Thermopower in variable-range hopping

In variable-range hopping the carriers use localised states from a band around the chemical potential. If the density of states is symmetric in this band, the heat carried above the chemical potential cancels the heat carried below it. A slope in the density of states leaves a remainder, and this remainder fixes the thermopower. The derivation is carried out for d = 2 and d = 3 and applied to a model impurity band in a compensated doped semiconductor.

1. Premises and conventions

Let k be Boltzmann's constant, e > 0 the elementary charge and q = −e the charge of an electron. Energies are electron energies. The premises are these.

(a) The states are localised on sites with random, independent and uniformly distributed positions. The site energies are independent of the positions and of each other, with g(E) states per unit energy and volume. A site holds at most one electron, spin degeneracy is left out, and there is no interaction between electrons on different sites.

(b) The amplitude of a state falls off as exp(−r/a), with the same localisation length a for all sites. Electrons hop by absorbing or emitting one phonon, whose energy is exchanged on average at the midpoint of the hop. The phonons are in equilibrium at temperature T, so there is no phonon drag.

(c) Near the chemical potential μ the density of states is g(E) = g₀[1 + γ(E − μ)], where γ = d ln g/dE at E = μ. The result is taken to first order in γ.

(d) The current is carried by the critical percolation network defined in Section 4, and every bond of that network has the same weight in the average heat per carrier.

The thermopower S is defined by F = S∇T at zero electric current, where F = −∇μ̃/q and μ̃ is the electrochemical potential. The Peltier coefficient Π is the heat current divided by the electric current at uniform temperature. Without a magnetic field, Onsager symmetry gives the Kelvin relation S = Π/T.

2. Heat carried by one hop

Let an electron hop from site i at position r_i to site j at position r_j. Heat is energy counted from μ for each electron. The sum of heat times position changes by the electron's contribution, less the phonon energy E_j − E_i withdrawn at the midpoint:

(E_j − μ)r_j − (E_i − μ)r_i − (E_j − E_i)(r_i + r_j)/2
 = [(E_i + E_j)/2 − μ](r_j − r_i).   (1)

If E_j < E_i the phonon is emitted, and the same expression holds. A hop therefore transports the heat (E_i + E_j)/2 − μ over the distance r_j − r_i.

Let I_ij be the net number of electrons per unit time passing from i to j, and X_ij the component of r_j − r_i along the current. Summing over bonds and dividing the heat current by the electric current gives

Π = Σ I_ij X_ij [(E_i + E_j)/2 − μ] / (q Σ I_ij X_ij).

With the Kelvin relation,

S = ⟨(E_i + E_j)/2 − μ⟩/(qT),   (2)

where the average has the weights I_ij X_ij. Premise (d) replaces these weights by equal weights on the critical network.

From here on energies are measured from μ.

3. The conductance of a bond

Take E_j > E_i. In equilibrium the number of hops per unit time from i to j is

Γ_ij = ν exp(−2r_ij/a) f(E_i)[1 − f(E_j)] n(E_j − E_i),

where f is the Fermi function, n the Bose function and ν a rate prefactor whose dependence on distance and energy is not exponential. By detailed balance the reverse rate is the same.

Now let the two sites have slightly different electrochemical potentials μ_i and μ_j. The ratio of forward to reverse rate becomes exp[(μ_i − μ_j)/kT]. To first order the net rate is

I_ij = Γ_ij (μ_i − μ_j)/kT,

so the conductance of the bond is q²Γ_ij/kT.

Writing u = E_i/kT and v = E_j/kT, the thermal factors combine to

f(E_i)[1 − f(E_j)]n(E_j − E_i)
 = exp[−(|u| + |v| + |u − v|)/2] / {(1 + e^(−|u|))(1 + e^(−|v|))(1 − e^(−|u−v|))}.   (3)

When |u|, |v| and |u − v| grow in proportion to a large parameter, the denominator tends to 1. To leading exponential order the conductance is then proportional to exp(−ξ_ij), with

ξ_ij = 2r_ij/a + (|E_i| + |E_j| + |E_i − E_j|)/(2kT).   (4)

4. The width of the percolating band

Keep the bonds with ξ_ij ≤ ξ. As ξ is raised from zero, more bonds are admitted, until at ξ = ξ_c they first form a network that spans the sample. This is the critical network. The percolation criterion used here is that the mean number of bonds per participating site reaches a number B_c, which depends on d alone.

Define the energy W = kTξ_c and the scaled energies x = E_i/W and y = E_j/W. Let

h(x, y) = (|x| + |y| + |x − y|)/2.

The condition ξ_ij ≤ ξ_c becomes

r_ij ≤ (aξ_c/2)(1 − h), with h ≤ 1.   (5)

If x and y have the same sign, h is the larger of |x| and |y|. If they have opposite signs, h = |x| + |y|. In both cases h ≥ |x|, so the participating sites have |E| ≤ W. Thus W is the half-width of the percolating band.

The region h ≤ 1 consists of two unit squares, where the signs agree, and two right triangles of area 1/2, where they differ. Its area is 2 + 1 = 3. Since h scales linearly with x and y, the region h ≤ s has area 3s². Hence

J_d = ∫∫ (1 − h)^d dx dy = ∫₀¹ (1 − s)^d 6s ds = 6/[(d + 1)(d + 2)].   (6)

Let v_d be the volume of the unit ball, with v₂ = π and v₃ = 4π/3. A site of energy E_i has, on average, g(E_j)dE_j v_d r^d partners in the interval dE_j, where r is the largest distance allowed by (5). First set γ = 0. Averaging over the participating sites, whose density is 2g₀W, gives

B_c = g₀²W² v_d(aξ_c/2)^d J_d/(2g₀W)
  = (1/2) g₀W v_d(aξ_c/2)^d J_d.

Inserting W = kTξ_c leads to

ξ_c = (T₀/T)^(1/(d+1)),
kT₀ = 2^d (d + 1)(d + 2)B_c/(3v_d g₀a^d).   (7)

The half-width of the band is therefore

W = kTξ_c = k(T₀T^d)^(1/(d+1)).   (8)

A slope γ does not alter this width to first order. The product of the two densities is

g(E_i)g(E_j) = g₀²[1 + γW(x + y) + γ²W²xy].

The linear term changes sign when (x, y) is replaced by (−x, −y), while h does not. Its integral vanishes. The density of participating sites also remains 2g₀W, because the linear part of g(E) integrates to zero between −W and W.

5. The average heat

By (5), the number of bonds with scaled energies near x and y is proportional to g(E_i)g(E_j)(1 − h)^d. The heat of one such bond is W(x + y)/2. At zero order in γ the average vanishes by the same symmetry. At first order,

⟨(E_i + E_j)/2⟩ = C_d γW²,
C_d = (1/2) ∫∫ (x + y)²(1 − h)^d dx dy / J_d.   (9)

One factor x + y comes from the heat of the bond, the other from the two densities of states. The denominator has no first-order correction, as shown above.

To find C_d, first integrate (x + y)² over the region h ≤ 1. The two squares contribute

2 ∫₀¹∫₀¹ (x + y)² dx dy = 7/3.

In the triangles the signs differ, so with positive variables p and t the square becomes (p − t)². They contribute

2 ∫∫ (p − t)² dp dt = 1/6, over p, t ≥ 0 and p + t ≤ 1.

The sum is 5/2. Scaling by s gives (5/2)s⁴ for the region h ≤ s, with derivative 10s³. Thus

C_d = (1/2) [∫₀¹ (1 − s)^d 10s³ ds] / [∫₀¹ (1 − s)^d 6s ds]
  = 5/[(d + 3)(d + 4)].   (10)

6. The thermopower

Equations (2), (8), (9) and (10) give

S = C_d (W²/(qT)) d ln g/dE
 = C_d (k²/q) T₀^(2/(d+1)) T^((d−1)/(d+1)) d ln g/dE,   (11)

with the derivative taken at μ. The power of T follows from W²/T, since 2d/(d + 1) − 1 = (d − 1)/(d + 1).

In three dimensions,

S = [5/(6·7)] (k²/q)(T₀T)^(1/2) d ln g/dE.   (12)

In two dimensions C₂ = 1/6, and S is proportional to T₀^(2/3)T^(1/3). If T₀ and γ are independent of temperature, S tends to zero as T tends to zero in both cases.

The sign follows from q = −e. If the density of states rises with electron energy at μ, S is negative. If it falls, S is positive. A description by holes reverses both the charge and the energy axis, so the product (1/q) d ln g/dE is unchanged.

The powers of T and T₀ require less than equal weights. Let each pair carry a non-negative weight φ(x, y) in place of (1 − h)^d, with φ(−x, −y) = φ(x, y) and φ independent of T and γ. The steps leading to (9) then give

⟨(E_i + E_j)/2⟩ = (1/2)γW²⟨(x + y)²⟩_φ.

The average on the right is a pure number, so the powers in (11) remain. The coefficient does depend on the weights. For example, weighting each bond by the square of its length replaces (1 − h)^d by (1 − h)^(d+2) in both integrals of (9), and the coefficient becomes 5/[(d + 5)(d + 6)].

7. The second-order terms for a linear density of states

If g(E) is linear throughout the band, the terms beyond first order can be summed. The density remains positive in the band when |γ|W < 1. The integral of xy over h ≤ 1 is 1/2 from the squares and −1/12 from the triangles, in total 5/12. This is one sixth of the integral of (x + y)², and both scale as s⁴. Therefore ⟨xy⟩ = C_d/3.

In the numerator of the average heat, the quadratic term of g(E_i)g(E_j) is multiplied by x + y and vanishes by symmetry. In the denominator it remains, so

⟨(E_i + E_j)/2⟩ = C_dγW²/(1 + C_dγ²W²/3).   (13)

The mean number of bonds per site is multiplied by the same factor 1 + C_dγ²W²/3. The critical exponent then solves

ξ_c^(d+1) [1 + C_dγ²(kTξ_c)²/3] = T₀/T.   (14)

Both corrections begin at order (γW)², relative to the leading result.

8. Illustration: an impurity band in a doped semiconductor

Consider a three-dimensional model impurity band in a compensated doped semiconductor at T = 4 K. The following parameters are assumed: a localisation length a = 5 nm, a density of states g₀ = 5 × 10¹⁸ eV⁻¹ cm⁻³ at the chemical potential, a logarithmic slope γ = 50 eV⁻¹ and a critical bond number B_c = 2.7.

Equation (7) gives T₀ = 6.38 × 10⁵ K and ξ_c = 20.0. The half-width of the percolating band is W = 6.89 meV, compared with kT = 0.345 meV. The product γW = 0.344 is below 1, so the linear density of states is positive throughout the band.

The mean heat per electron is C₃γW² = 0.283 meV. Dividing by qT, or using (12), gives

S = −0.0706 mV/K.

The sign is negative because the assumed density of states rises with electron energy. Solving (14) and inserting the resulting width into (13) gives −0.07013 mV/K, which differs from the first-order value −0.07063 mV/K by less than one percent.

At 1 K, with the same T₀ and γ, equation (12) gives S = −0.0353 mV/K. The temperature is one quarter of the first value and the thermopower is one half, as the square-root law requires.

The thermopower starts from zero and becomes more negative on heating, steeply at first and then more slowly; weighting each bond by the square of its length reduces its magnitude by the same factor at every temperature. The curves show S against T from (12) and with the coefficient for length-squared weights from Section 6, both for T₀ = 6.38 × 10⁵ K and γ = 50 eV⁻¹.

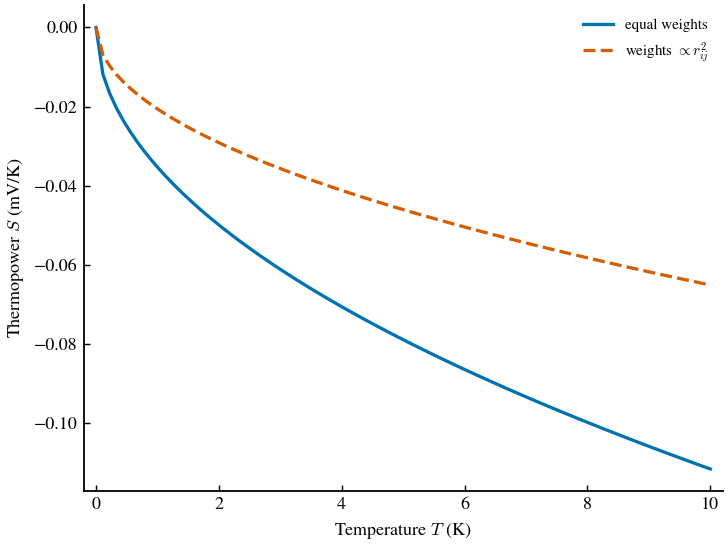

